# Chlorine ions in gallium arsenide: the continuous-loss assumption behind $E^{2m}$

The power law for ion damage depth rests on a path length computed as if the ion lost its energy in a smooth stream. Nuclear collisions take it in finite portions. Dropping the smooth-stream assumption leaves the exponent of $E$ unchanged, multiplies the mean path by a factor independent of energy, and gives the path a spread.

## Premises and conventions

- $E$ is the kinetic energy of the ion and $T$ the energy it passes to a target atom in one collision.
- A Cl⁺ ion that starts at rest and crosses a sheath of voltage $V$ without collisions arrives with $E=eV$. This links $E$ to the bias.
- The target atoms sit at random positions with number density $N$ and are at rest before the collision.
- Energy is lost in elastic nuclear collisions alone, with

$$d\sigma = C\,E^{-m}\,T^{-1-m}\,dT,\qquad 0<T\le gE,\qquad 0<m<1 .$$

- The largest transfer belongs to a head-on collision. For ion mass $M_1$ and target mass $M_2$, conservation of energy and momentum gives $g=4M_1M_2/(M_1+M_2)^2$.
- The ion is followed down to zero energy. "Path" means length along the track, and $R(E)$ is its mean over many ions.

## Where the assumption enters

The mean energy loss per unit path is $NS(E)$, with the stopping cross-section

$$S(E)=\int_0^{gE}T\,d\sigma=\frac{C\,g^{1-m}}{1-m}\,E^{1-2m}.$$

Now comes the assumption: every ion is taken to follow $dE/ds=-NS(E)$, where $s$ is the distance along its track. The random sequence of losses has been replaced by its mean rate. Integration then gives the continuous-loss path

$$R_0(E)=\int_0^E\frac{dE'}{N S(E')}=\frac{(1-m)\,g^{m-1}}{2NC\,m}\,E^{2m}.$$

To see what was replaced, write the balance for the true mean path. Over a short distance $\delta$, the ion suffers a collision with transfer in $dT$ with probability $N\delta\,d\sigma$. It then has the mean path $R(E-T)$ left. Without a collision it still has $R(E)$ left. Hence

$$R(E)=\delta+N\delta\int d\sigma\,R(E-T)+\Bigl(1-N\delta\int d\sigma\Bigr)R(E),$$

which reduces to

$$N\int_0^{gE}d\sigma\,\bigl[R(E)-R(E-T)\bigr]=1,\qquad R(0)=0. $$

The total cross-section diverges at small $T$. The balance is therefore written with a small lower cut-off on $T$, which is then taken to zero. The limit exists because the bracket is proportional to $T$ at small $T$, so the integrand varies as $T^{-m}$ with $m<1$.

Replacing the bracket by $T\,R'(E)$ turns the balance into $NS\,R'=1$, whose solution is $R_0$. For the mean path, the continuous-loss assumption thus amounts to treating $R$ as a straight line between $E-T$ and $E$, for every transfer up to $gE$.

## The exponent does not depend on it

The constant $C$ has the dimension of area times $(\text{energy})^{2m}$. From $N$, $C$ and $E$ as they enter the balance, in the product $NC$, one length can be formed:

$$\ell=\frac{E^{2m}}{NC}.$$

The mean path must be $\ell$ times a function of the pure numbers $m$ and $g$. So $R\propto E^{2m}$ holds with finite losses as well.

The same argument covers depth. In an elastic collision the deflection angle is fixed by $T/E$ and the mass ratio, both pure numbers. The mean final depth below the starting plane, in an unbounded random medium, is therefore also a number times $\ell$. If damage depth is defined by this final depth, it scales as $E^{2m}$. The numerical factors found below belong to the path, since the depth also involves the deflections.

## The first correction

Keep one more term in the expansion of the bracket:

$$R(E)-R(E-T)= T R'(E)-\tfrac12T^2R''(E)+\dots$$

The new term brings in the second moment of the transfer,

$$\Omega(E)=\int_0^{gE}T^2\,d\sigma=\frac{C\,g^{2-m}}{2-m}\,E^{2-2m},\qquad \frac{\Omega}{S}=\frac{1-m}{2-m}\,gE .$$

Set $R=R_0+R_1$, where $R_1$ is of first order in $g$ relative to $R_0$. The balance at that order reads

$$N S\,R_1'=\tfrac12N\Omega\,R_0''.$$

Since $R_0\propto E^{2m}$, its derivatives obey $R_0''=2(m-1/2)R_0'/E$. Therefore

$$R_1'=\frac{\Omega}{S}\,\frac{m-1/2}{E}\,R_0'=\kappa R_0',\qquad \kappa=\frac{(m-1/2)(1-m)}{2-m}\,g .$$

With $R_1(0)=0$ this integrates to

$$\boxed{R(E)\simeq R_0(E)\,(1+\kappa)}$$

The sign follows from the curvature of $R$:

- **$m<1/2$:** $R$ is concave. A large loss removes more remaining path than the slope at $E$ predicts, and the mean path is shorter than $R_0$.
- **$m=1/2$:** $R$ is a straight line. The bracket equals $TR'$ for every $T$, and the correction vanishes to all orders.
- **$m>1/2$:** $R$ is convex, and the mean path is longer than $R_0$.

## The full factor

The expansion parameter $g$ need not be small, so the first correction has to be compared with the full balance. Put $x=T/E$ and define

$$J_p=\int_0^g x^{-1-m}\bigl[1-(1-x)^p\bigr]dx .$$

Inserting $R=A E^{2m}$ into the balance gives $NCA\,J_{2m}=1$. The continuous-loss result has the same form, with the bracket in $J_{2m}$ replaced by its linear term in $x$. The ratio is

$$\frac{R}{R_0}=\frac{2}{J_{2m}}\,\frac{m\,g^{1-m}}{1-m} .$$

Integration by parts, followed by term-by-term integration of the binomial series, gives for $g<1$

$$J_p=\frac{p\,g^{1-m}}{m(1-m)}\;{}_2F_1(1-m,\,1-p;\,2-m;\,g)-\frac{1-(1-g)^p}{m\,g^m},$$

where ${}_2F_1$ is the Gauss hypergeometric function. The boundary term at $x=0$ vanishes because $m<1$.

## Two kinds of target atom

Gallium arsenide contains equal numbers of Ga and As atoms, each with density $N/2$. Let both obey the power law with the same $m$, but with their own constants $C_i$ and transfer limits $g_i$. The loss integrals add, so

$$\frac{R}{R_0}=2\,\frac{\sum_i C_i\,\dfrac{m\,g_i^{1-m}}{1-m}}{\sum_i C_i\,J_{2m}(g_i)} .$$

This is a weighted mean of the two single-element ratios, with positive weights $C_iJ_{2m}(g_i)$. The compound value therefore lies between the Ga value and the As value for any positive $C_{\rm Ga}$ and $C_{\rm As}$. The relative correction can be bracketed from the masses and $m$, without knowing the strength of the scattering.

## How large it is for chlorine in GaAs

The masses are 35.453 amu for Cl, 69.723 amu for Ga and 74.922 amu for As. They give

- $g_{\rm Ga}$ = 0.894
- $g_{\rm As}$ = 0.872

A single collision can thus take most of the ion's energy, and the premise of small losses is not met. The exponent $m$ is an assumed parameter of the model, written $m=1/q$ with the assumed $q$ = 3 in the worked examples. The table lists the change of the mean path relative to $R_0$, in percent, for this and three other assumed values of $m$.

| $m$ | Ga, first correction | Ga, full | As, first correction | As, full |
|---|---|---|---|---|
| 1/4 | −9.58 | −12.9 | −9.34 | −12.4 |
| 1/3 | −5.96 | −7.95 | −5.81 | −7.66 |
| 1/2 | 0 | 0 | 0 | 0 |
| 3/4 | 4.47 | 5.24 | 4.36 | 5.09 |

For $m=1/3$ the first correction supplies 74.9 % of the full shift on Ga. The higher terms supply the rest.

The first correction is compared with the full balance as $m$ varies, for chlorine on Ga with $g$ fixed at 0.894. Both curves cross zero at $m=1/2$, and on either side the first correction has the right sign but understates the shift. The gap between them is widest at small $m$.

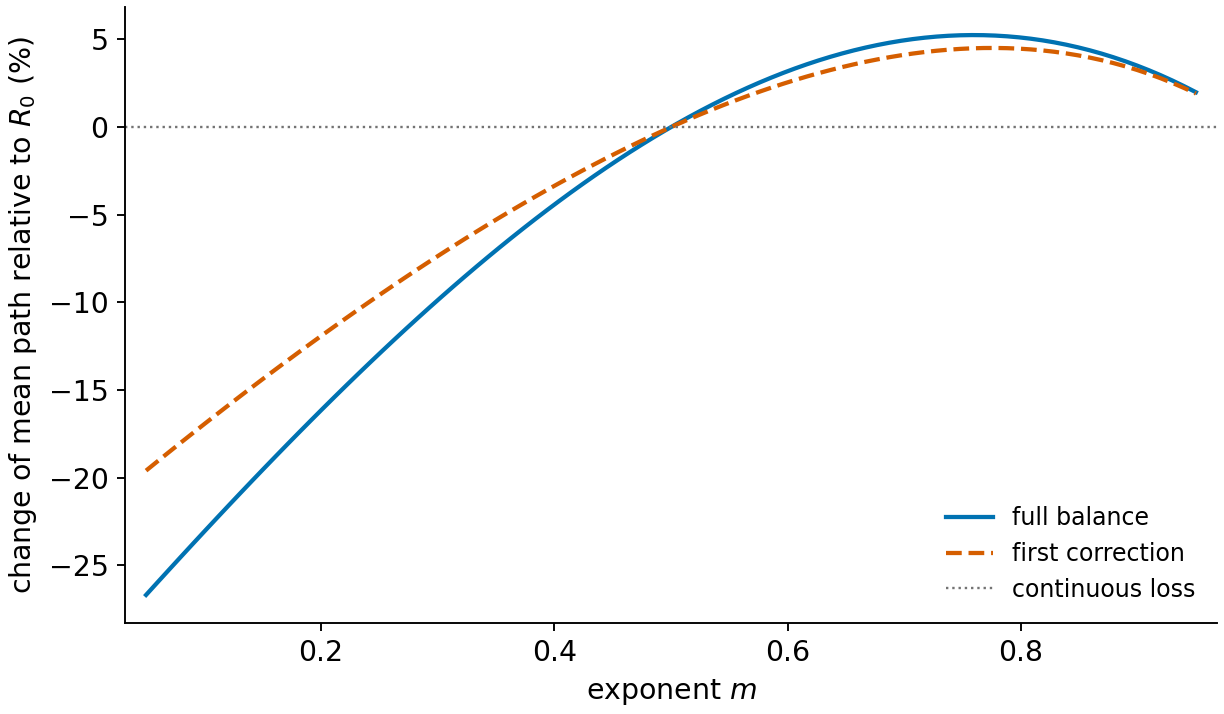

The role of $g$ shows when the ion is changed. For H⁺, with a mass of 1.008 amu, the limit on Ga falls to $g$ = 0.0562. At the same assumed $m=1/3$ the first correction is −0.375 %, less than a tenth of the chlorine value on Ga.

## The spread that comes with finite losses

Under continuous loss, all ions of one energy have the same path $R_0$. Finite losses remove this property too. Let $Q(E)$ be the mean square of the path. A step $\delta$ changes the square of the remaining path $L$ by $2\delta L$ to first order, so the balance becomes

$$N\int_0^{gE}d\sigma\,\bigl[Q(E)-Q(E-T)\bigr]=2R(E).$$

The dimensional argument gives $Q=BE^{4m}$, and insertion gives $NCB\,J_{4m}/2=A$. With $A=1/(NCJ_{2m})$, the relative variance of the path is

$$v=\frac{Q-R^2}{R^2}=2\,\frac{J_{2m}}{J_{4m}}-1 .$$

Expanding the integrals for small $g$,

$$J_p=\frac{p\,g^{1-m}}{1-m}\Bigl[1-\frac{(p-1)(1-m)}{2(2-m)}\,g+\dots\Bigr]
\quad\Rightarrow\quad
v\simeq\frac{m(1-m)}{2-m}\,g .$$

The shift of the mean is of order $g$, while the relative standard deviation $\sqrt v$ is of order $\sqrt g$. For chlorine on Ga with $m=1/3$, the leading term gives $\sqrt v$ = 0.345 and the full integrals give 0.411. The spread is larger than the shift of the mean.

This matters for damage depth because the final depth of an ion cannot exceed its path. Under continuous loss, $R_0$ is therefore a hard limit on depth. With finite losses the path has no upper limit, as the following steps show for any chosen length $L$:

1. Follow the ion while its energy lies between $E/2$ and $E$. Collisions with $T>\varepsilon$ then have a bounded rate, so the chance of meeting none over $L$ is not zero.
2. The mean total loss over $L$ from collisions with $T<\varepsilon$ is at most proportional to $L\,\varepsilon^{1-m}$. It can be made smaller than $E/4$ by choosing $\varepsilon$ small.
3. By Markov's inequality, the chance that these small losses exceed $E/2$ is then below one half. Paths longer than $L$ therefore have non-zero probability.

## A model in nanometres

A length scale requires one more parameter. Take an assumed continuous-loss path of 4 nm at 300 eV, assumed equal constants $C_{\rm Ga}=C_{\rm As}$, and the assumed $m=1/3$. The standard deviation uses the sums over both elements in place of $J_{2m}$ and $J_{4m}$.

| $E$ (eV) | $R_0$ (nm) | mean path $R$ (nm) | standard deviation (nm) |
|---|---|---|---|
| 100 | 1.92 | 1.77 | 0.722 |
| 300 | 4 | 3.69 | 1.50 |
| 900 | 8.32 | 7.67 | 3.12 |

At 300 eV the mean path is shorter than $R_0$ by 0.312 nm. All three length columns grow by the same factor from row to row, because each is a number times $\ell$.

## Consequences for using the power law

- **Fitting the exponent.** A plot of $\log R$ against $\log E$ has a slope of twice $m$, with or without the correction. The factor $R/R_0$ shifts the line and does not tilt it.
- **Fitting the strength.** Suppose $C$ is obtained by setting a known mean path equal to the formula for $R_0$. The fitted value is then the true $C$ multiplied by $R_0/R$. In the model above it comes out too large by 8.47 %.
- **Scaling between energies.** If the path is known at one energy, the ratio $(E_2/E_1)^{2m}$ carries it to another without any correction, as long as the same power law holds from zero up to the higher energy.
- **Changing ion or target.** For $m\ne1/2$ the factor depends on $g$, so a comparison between ion–target pairs with different $g$ has to include the factor of each pair.

These statements hold under the premises listed at the start: a single power law down to zero energy, elastic losses alone, and a random medium.